# Equal gaps: the assumption behind the pairing limit of wet trench walls

A grating of parallel walls stands in rinse water, and every gap is filled to the top. If all gaps are equal, the suctions on the two faces of each wall cancel. This balance becomes unstable when the wall height $H$ reaches $H_c$, where

$$H_c^4=\frac{E'W^3d^2}{12\,\gamma\cos\theta}.$$

Here $W$ is the wall thickness, $d$ the gap, $\gamma$ the surface tension, $\theta$ the contact angle (below 90°), and $E'=E/(1-\nu^2)$ the plane-strain modulus. The assumption examined here is that all gaps are equal before the liquid acts.

## Where equal gaps enter

The model rests on these premises:

- Each wall is a slender elastic plate, clamped rigidly at its base, with small deflections.
- Each gap keeps its meniscus at the top, and the gap width there sets its pressure. Its liquid volume is free to change.
- The pressure difference is the only load. The tilt of the faces is neglected.
- Motion is overdamped, so a wall moves in the direction of the net load.

**Elastic side.** A uniform pressure difference $q$ deflects the tip by

$$u=\frac{qH^4}{8E'(W^3/12)}=\frac{3H^4}{2E'W^3}\,q .$$

The restoring pressure per unit tip deflection is therefore $K=2E'W^3/(3H^4)$.

**Capillary side.** The liquid in a gap of top width $g$ lies below ambient pressure by $2\gamma\cos\theta/g$. If the gap narrows by a small amount, its suction grows by $k=2\gamma\cos\theta/g^2$ per unit of narrowing.

Let wall $i$ move by $v_i$ to the right, and let gap $i$ lie between walls $i$ and $i+1$. The extra capillary load on wall $i$ is

$$(k_i+k_{i-1})v_i-k_iv_{i+1}-k_{i-1}v_{i-1}.$$

Multiplying by $v_i$ and summing over a periodic array with an even number of walls gives $\sum_i k_i(v_{i+1}-v_i)^2$. Since $(v_{i+1}-v_i)^2\le 2v_{i+1}^2+2v_i^2$, this sum is at most $2\sum_i(k_i+k_{i-1})v_i^2$. Equality holds for $v_{i+1}=-v_i$, which is alternate pairing.

With equal gaps, every $k_i$ equals $k=2\gamma\cos\theta/d^2$. Alternate pairing is then the first mode to become unstable, at $K=4k$. Inserting $K$ and $k$ gives the formula for $H_c$.

Equal gaps thus do two jobs. They give all gaps the same $k$, and they make the undeflected grating an equilibrium. The second job fails as soon as the gaps differ.

## The correction for alternating gaps

Let the dry gaps alternate between $d-\delta$ and $d+\delta$, a pattern called pitch walking. Define the relative mismatch $\varepsilon=\delta/d$, with $0<\varepsilon<1$. Each wall now bends toward its narrow gap by $u$, and the wet gaps become $d(1-s)$ and $d(1+s)$, with

$$s=\varepsilon+\frac{2u}{d}.$$

The net capillary pressure on a wall is

$$q=\frac{2\gamma\cos\theta}{d}\left(\frac{1}{1-s}-\frac{1}{1+s}\right)=\frac{4\gamma\cos\theta}{d}\,\frac{s}{1-s^2}.$$

Setting $u=q/K$ and writing $\Lambda=(H/H_c)^4$ gives the equilibrium condition

$$s-\varepsilon=\Lambda\,\frac{s}{1-s^2},\qquad\text{or}\qquad \Lambda=\left(1-\frac{\varepsilon}{s}\right)(1-s^2).$$

The right-hand expression for $\Lambda$ vanishes at $s=\varepsilon$ (no deflection) and at $s=1$ (narrow gap closed). Between them it has a maximum. Its derivative is $\varepsilon/s^2+\varepsilon-2s$, which falls steadily with $s$, so there is one maximum, at $s_*$:

$$2s_*^3=\varepsilon(1+s_*^2),\qquad \Lambda_*=\frac{(1-s_*^2)^2}{1+s_*^2}.$$

Above $\Lambda_*$ the capillary load exceeds the elastic load for every $s$ from $\varepsilon$ to 1, and the narrow gaps close.

Below $\Lambda_*$ there are two equilibria with $s$ between $\varepsilon$ and 1. Let $k_1$ and $k_2$ belong to the narrow and the wide wet gap. The bound on the sum holds for any $k_i$, and here $k_i+k_{i-1}=k_1+k_2$ for every wall, because each has one narrow and one wide gap beside it. Stability therefore requires $K>2(k_1+k_2)$. In scaled form this reads

$$\Lambda\,\frac{1+s^2}{(1-s^2)^2}<1 .$$

With the equilibrium value of $\Lambda$ inserted, it becomes $2s^3<\varepsilon(1+s^2)$, that is, $s<s_*$. Of the two equilibria, the one with the smaller $s$ is stable against all modes of the array, and it loses stability at $\Lambda_*$.

For small $\varepsilon$, the condition for $s_*$ gives $s_*\approx(\varepsilon/2)^{1/3}$, and $\Lambda_*\approx1-3s_*^2$. The fourth root then yields the first correction to the limiting height:

$$\boxed{\frac{H_*}{H_c}\approx1-\frac34\left(\frac{\varepsilon}{2}\right)^{2/3}}$$

The exponent $2/3$ makes the slope with respect to $\varepsilon$ diverge as $\varepsilon\to0$. Halving the mismatch divides this leading loss of height by $2^{2/3}$, not by 2.

## Size for shallow trench isolation walls in hot water

Take a model isolation grating with assumed wall thickness $W=$ 25 nm, mean gap $d=$ 30 nm and modulus $E'=$ 150 GPa. For the hot rinse water, assume $\gamma=$ 0.06 N/m and $\cos\theta=$ 0.9. Equal gaps would then give $H_c=$ 239 nm.

The table compares the first correction with the value from the full condition for $s_*$, for three assumed mismatches.

| $\delta$ (nm) | $H_*/H_c$, first correction | $H_*/H_c$, full condition | $H_*$, full condition (nm) |
|---:|---:|---:|---:|
| 0.5 | 0.969 | 0.969 | 231 |
| 1 | 0.951 | 0.950 | 227 |
| 2 | 0.922 | 0.918 | 219 |

For the middle row, the dry gaps are 29 nm and 31 nm. The mismatch is 3.33 percent of the mean gap, and the limiting height falls by 5.05 percent. Narrowing every gap by the same 1 nm would lower $H_c$ by 1.68 percent, since $H_c\propto d^{1/2}$. In this model the alternating error costs more height than the uniform one.

At the limit, the narrow gap is still 22.2 nm wide at the top. An open gap just below the limit is therefore no sign of a large margin in height.

## What it changes in a process decision

Suppose the model walls are 230 nm high. The equal-gap formula passes them, because this height lies below $H_c$. With $\delta=$ 1 nm they exceed $H_*$, and the narrow gaps close.

The limiting height falls most steeply at the smallest mismatches, and it drops below the height of the model walls before $\delta$ reaches 1 nm. The curves show $H_*$ against $\delta$ from the full condition and from the first correction, which lies slightly higher as the mismatch grows. Held fixed are $W=$ 25 nm, $d=$ 30 nm, $E'=$ 150 GPa, $\gamma=$ 0.06 N/m and $\cos\theta=$ 0.9.

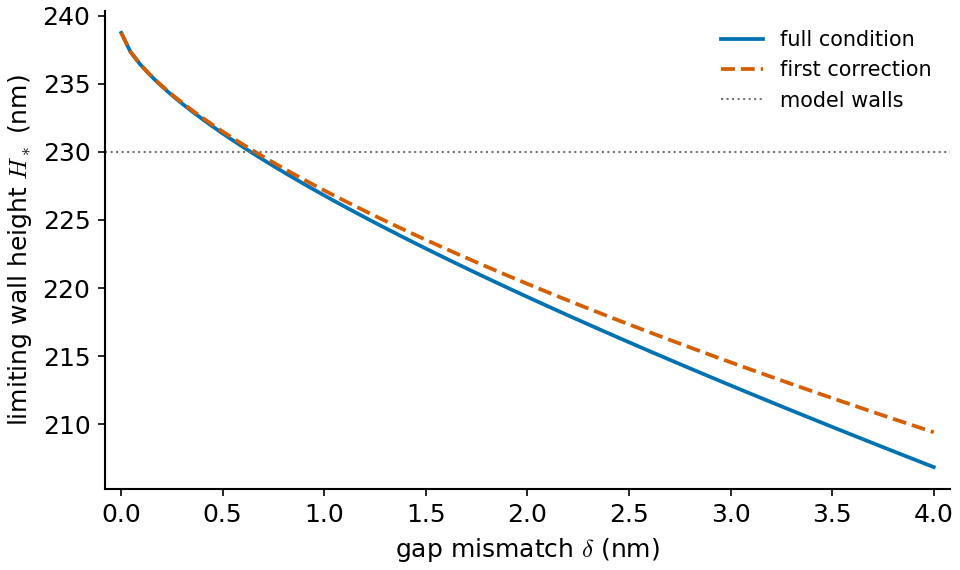

Two remedies follow from the same equations.

**Tighten the gaps.** For a given $\Lambda<1$, solving the expression for $\Lambda_*$ for $x=s_*^2$ gives the largest permitted mismatch:

$$x=\frac{2+\Lambda-\sqrt{\Lambda^2+8\Lambda}}{2},\qquad \varepsilon_{\max}=\frac{2x^{3/2}}{1+x}.$$

For the 230 nm walls, $\Lambda=$ 0.860, and $\delta$ must stay below 0.638 nm.

**Lower the surface tension.** At fixed geometry, modulus and contact angle, $\Lambda$ is proportional to $\gamma$. With $\delta=$ 1 nm, stability requires

$$\gamma<\gamma_0\,\frac{\Lambda_*}{\Lambda},$$

where $\gamma_0$ is the assumed surface tension and $\Lambda$ is evaluated with it. The bound is 0.0567 N/m.